Appendix: Corner rounding of a line guided through a shallow bend

Conventions. The film lies in the xy plane, and each domain line is straight through the film thickness. The guide consists of two straight arms that meet at x = 0 and turn through a total angle φ, measured in radians. For small φ its centre line is y_g(x) = φ|x|/2. The line has the centre y(x), and u(x) = y(x) − y_g(x) is its displacement from the guide along y. A positive u(0) puts the line on the inner side of the corner. Primes denote derivatives with respect to x. The slopes are small, so that y″ stands for the curvature and dx for the element of length.

Problem 1. The two stiffnesses

A lamellar diblock copolymer of period L₀ stands upright in a film of thickness h. Bending the lamellae to curvature κ costs an energy ½Mκ² per volume. The film rests on a brush pattern whose preference varies smoothly across the stripes. The interfacial energy of block A on the brush minus that of block B is −Δ cos(2πy/L₀) per area, with Δ > 0 and y measured from the centre of a guiding stripe. Each A domain has the width L₀/2. Find the bending stiffness K of one line, counted as one full period, and the stiffness g per length that holds it to its stripe.

Solution. One period has the cross-section L₀h. The bending energy per length is therefore ½ML₀hκ², and comparison with ½Kκ² gives

K = M L₀ h.

For the holding force, cover the whole pattern with block B first. This gives an energy that does not depend on where the lines are. Replacing B by A under one A domain adds the difference of the two interfacial energies over the width of that domain. With the domain centred at a displacement d, the added energy per length is

W(d) = −Δ ∫ cos(2πy/L₀) dy, taken from d − L₀/4 to d + L₀/4,
W(d) = −(ΔL₀/π) cos(2πd/L₀).

Its minimum lies at d = 0. The second derivative there is (ΔL₀/π)(2π/L₀)², so that to second order in d

W(d) = W(0) + ½g d², with g = 4πΔ/L₀.

K has the dimension energy times length, and g has the dimension energy per length cubed.

Problem 2. The equation of the line and the conditions at the vertex

Neighbouring lines are shifted alike along y, and the energy of changing their spacing is left out. The energy of one line, measured from that of a straight line on a straight guide, is then

E[y] = ∫ [½K y″² + ½g (y − y_g)²] dx

over all x. Find the equation and the conditions that fix the shape of least energy.

Solution. A jump in the slope y′ would make the integral of y″² diverge. Hence y and y′ are continuous at x = 0, although the slope of the guide jumps there by φ.

Let y be changed by a smooth function η that vanishes far away. The first-order change of the energy is

δE = ∫ [K y″η″ + g uη] dx.

Two integrations by parts on each arm turn this into

δE = ∫ [K y⁗ + g u] η dx − K[y″]η′(0) + K[y‴]η(0),

where a square bracket denotes the value just right of the vertex minus the value just left of it. Since η is arbitrary, each part vanishes separately:

K y⁗ + g u = 0 on each arm, with y″ and y‴ continuous at x = 0.

The second-order change is ½∫ (Kη″² + gη²) dx, which is positive for every η that is not zero everywhere. The stationary shape is therefore the one minimum. The mirror image of this shape has the same energy, so it is the same shape, and y is even in x. A continuous odd function vanishes at the origin, which gives y′(0) = 0 and y‴(0) = 0.

On the right arm y = u + φx/2, so y″ = u″ and all higher derivatives agree as well. With

b = (g/K)^(1/4)/√2

the problem for x > 0 becomes

u⁗ + 4b⁴u = 0, u′(0⁺) = −φ/2, u‴(0⁺) = 0, u → 0 far away.

The last condition follows from the finite energy.

Problem 3. The shape of the rounded corner

Solve the equation of Problem 2. Find the distance by which the line misses the vertex, the place where it first crosses the guide, and its smallest radius of curvature.

Solution. The trial form exp(px) requires p⁴ = −4b⁴, which has the four roots p = b(±1 ± i). The two roots with negative real part give the decaying solution

u = e^(−bx) (A cos bx + B sin bx).

Its first and third derivatives are

u′ = b e^(−bx) [(B − A) cos bx − (A + B) sin bx],
u‴ = 2b³ e^(−bx) [(A + B) cos bx + (B − A) sin bx].

The condition on u‴ gives B = −A. The condition on u′ then reads −2Ab = −φ/2, so A = φ/(4b). For x ≥ 0 the displacement is

u(x) = (φ/(4b)) e^(−bx) (cos bx − sin bx),

and u(−x) = u(x). The line misses the vertex by

u₀ = u(0) = φ/(4b),

on the inner side of the corner.

The displacement first vanishes where cos bx = sin bx, at x = π/(4b). From this point to the next crossing, at x = 5π/(4b), the line runs on the outer side of the guide. The derivative takes the compact form

u′ = −(φ/2) e^(−bx) cos bx,

so the first extremum beyond the vertex lies at x = π/(2b). There u = −u₀ e^(−π/2). Successive extrema shrink in magnitude by the factor e^(−π), and u₀ is the largest displacement anywhere.

A further derivative gives the curvature

y″ = (φb/2) e^(−bx) (cos bx + sin bx).

The derivative of this expression is −φb² e^(−bx) sin bx. The extrema of the curvature therefore lie at bx = 0, π, 2π and so on, and their magnitudes fall by e^(−π) from one to the next. The curvature is largest at the vertex, where it equals φb/2. The smallest radius of curvature is

R₀ = 2/(φb).

Problem 4. The energy of the corner and its two parts

Find the energy of the rounded corner, and divide it into bending and holding.

Solution. Put s = bx and count both arms. The bending part is

E_bend = K ∫ y″² dx = K (φ²b/4) ∫ e^(−2s) (cos s + sin s)² ds,

where the integrals run from 0 to ∞. The square equals 1 + sin 2s. Since ∫ e^(−2s) ds = 1/2 and ∫ e^(−2s) sin 2s ds = 1/4, the integral is 3/4, and

E_bend = (3/16) K b φ².

The holding part is

E_hold = g ∫ u² dx = (g u₀²/b) ∫ e^(−2s) (cos s − sin s)² ds.

The square is now 1 − sin 2s, and the integral is 1/4. With g = 4b⁴K and u₀ = φ/(4b),

E_hold = (1/16) K b φ².

The sum is the energy cost of the corner:

E = K b φ²/4.

Three quarters of it are bending, and one quarter is displacement from the guide.

The derivative of E with respect to φ supplies a check. It equals Kbφ/2, which is the bending moment K y″(0) at the vertex. This is the moment that does work when the bend is opened or closed.

Problem 5. The same result from Fourier modes

Obtain u₀ and E without solving a differential equation.

Solution. Let û(k) = ∫ u(x) e^(−ikx) dx, so that u(x) = (1/2π) ∫ û(k) e^(ikx) dk. The second derivative of the guide is φδ(x), with the Dirac function δ. Hence y″ = u″ + φδ(x) has the transform φ − k²û. By Parseval's theorem the energy becomes a sum over independent modes:

E = (1/2π) ∫ ½ [K|φ − k²û|² + g|û|²] dk.

Since φ is real, the minimum has a real û. Setting the derivative of the integrand with respect to û to zero gives −k²K(φ − k²û) + gû = 0, or

û(k) = φk²/(k⁴ + 4b⁴).

With this û the integrand of the energy reduces to 2Kφ²b⁴/(k⁴ + 4b⁴). Two integrals over all k are needed:

I₂ = ∫ k²/(k⁴ + 4b⁴) dk and I₀ = ∫ 1/(k⁴ + 4b⁴) dk.

The denominator is the product of (k − b)² + b² and (k + b)² + b². Therefore

k²/(k⁴ + 4b⁴) = (1/(4b)) [k/((k − b)² + b²) − k/((k + b)² + b²)].

Write k = (k − b) + b in the first fraction and k = (k + b) − b in the second. The terms with k − b and k + b integrate to logarithms whose difference vanishes at both ends. The two remaining terms give π each. Hence I₂ = 2π/(4b) = π/(2b).

For I₀, the substitution k = 2b²/q on the positive half-axis gives I₀ = I₂/(2b²) = π/(4b³).

The displacement at the vertex and the energy follow:

u(0) = (φ/2π) I₂ = φ/(4b),
E = (1/2π) · 2Kφ²b⁴ · I₀ = K b φ²/4.

Both agree with Problems 3 and 4.

Problem 6. What a stronger guide changes

The bend φ and the bending stiffness K are fixed, and the holding stiffness g is varied. Find how the miss and the energy respond, and find the brush contrast that brings the miss from u₀ to a chosen value u_t.

Solution. Since b varies as g^(1/4), the miss u₀ varies as g^(−1/4) and the energy E as g^(1/4). Their product does not contain g:

E u₀ = (K b φ²/4) · (φ/(4b)) = Kφ³/16.

A guide that halves the miss thus doubles the energy stored in the corner, and it must be 2⁴ times as stiff. At fixed L₀ the stiffness g is proportional to the contrast Δ of Problem 1. The contrast needed for the miss u_t is

Δ_t = Δ (u₀/u_t)⁴,

and the energy at that contrast is E_t = Kφ³/(16u_t).

Problem 7. A bend of 15 degrees in a PS-b-PMMA line pattern

A line pattern of polystyrene-block-poly(methyl methacrylate) has the period L₀ = 25 nm and follows a weak brush pattern through a bend of 15°. A model of this film uses three assumed parameters: a curvature modulus M = 60 meV/nm, a thickness h = 40 nm and a brush contrast Δ = 0.6 meV/nm². Polystyrene is block A, and its domains are assumed to fill half of each period. Find the shape and the energy of the corner, test the small-displacement and small-slope premises, and find the contrast that reduces the miss to 1 nm.

Solution. The stiffnesses from Problem 1 are

K = M L₀ h = 60 eV nm,
g = 4πΔ/L₀ = 0.302 meV/nm³.

They give the decay length 1/b = √2 (K/g)^(1/4) = 29.9 nm. The bend is φ = 0.262 rad. The results of Problems 3 and 4 become:

Miss at the vertex, φ/(4b): 1.95 nm
First crossing of the guide, π/(4b): 23.5 nm from the vertex along x
Largest excursion to the outer side, u₀e^(−π/2): 0.406 nm
Position of that excursion, π/(2b): 46.9 nm from the vertex along x
Smallest radius of curvature, 2/(φb): 228 nm
Energy of the corner per line, Kbφ²/4: 34.4 meV

The miss amounts to 7.82 percent of the period.

The first premise to test is the linear holding force. The brush pattern of Problem 1 pulls back with a force per length (2ΔL₀/L₀) sin(2πu/L₀) = 2Δ sin(2πu/L₀), whereas the linear law gives gu. Their ratio is sin z/z with z = 2πu/L₀, and it falls steadily as z grows from 0 to π. The largest displacement is u₀, for which z = 0.491. For the computed shape the linear law therefore overstates the force by at most 4.1 percent.

The second premise is the small slope. From Problem 3, y′ = (φ/2)(1 − e^(−bx) cos bx) on the right arm. Its largest value lies at bx = 3π/4 and equals (φ/2)(1 + e^(−3π/4)/√2) = 0.140. The curvature of a curve y(x) is y″/(1 + y′²)^(3/2), and its element of length is (1 + y′²)^(1/2) dx. The full bending integrand is thus ½K y″²/(1 + y′²)^(5/2). For the computed shape the small-slope form overstates it by at most 4.9 percent.

Problem 6 gives the contrast for a miss of 1 nm:

Δ_t = Δ(u₀/u_t)⁴ = 8.76 meV/nm².

This is 14.6 times the assumed contrast. The energy of the corner rises to Kφ³/(16u_t) = 67.3 meV per line. These values belong to the model with the assumed M, h and Δ. Within it, the miss depends on the fourth root of K/g, so a factor of 2⁴ in that ratio changes the miss by a factor of 2.

At the contrast Δ_t the line passes the vertex closer to the guide than at the assumed Δ, and it first crosses the guide at 12 nm instead of 23.5 nm from the vertex along x. The displacement u(x) is plotted for the right arm, with the bend of 15°, the period L₀ = 25 nm, the modulus M = 60 meV/nm and the thickness h = 40 nm held fixed. Both curves start on the inner side of the corner, where u is positive, and dip to the outer side before they settle on the guide.

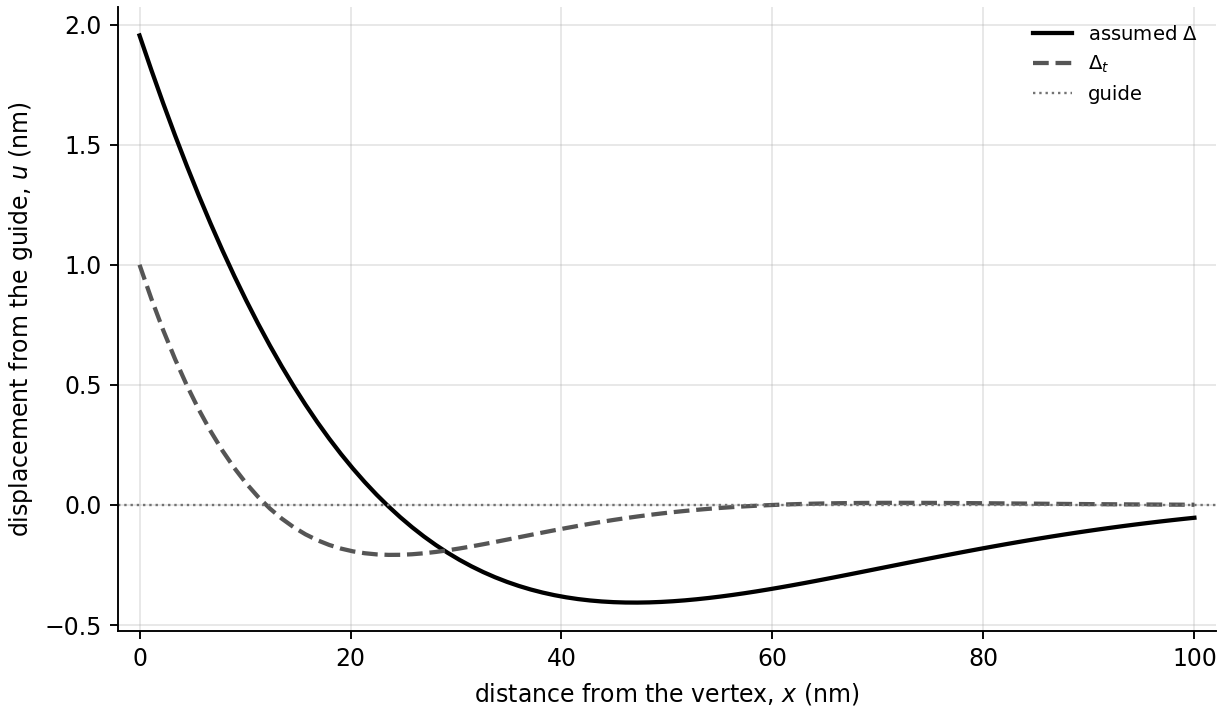

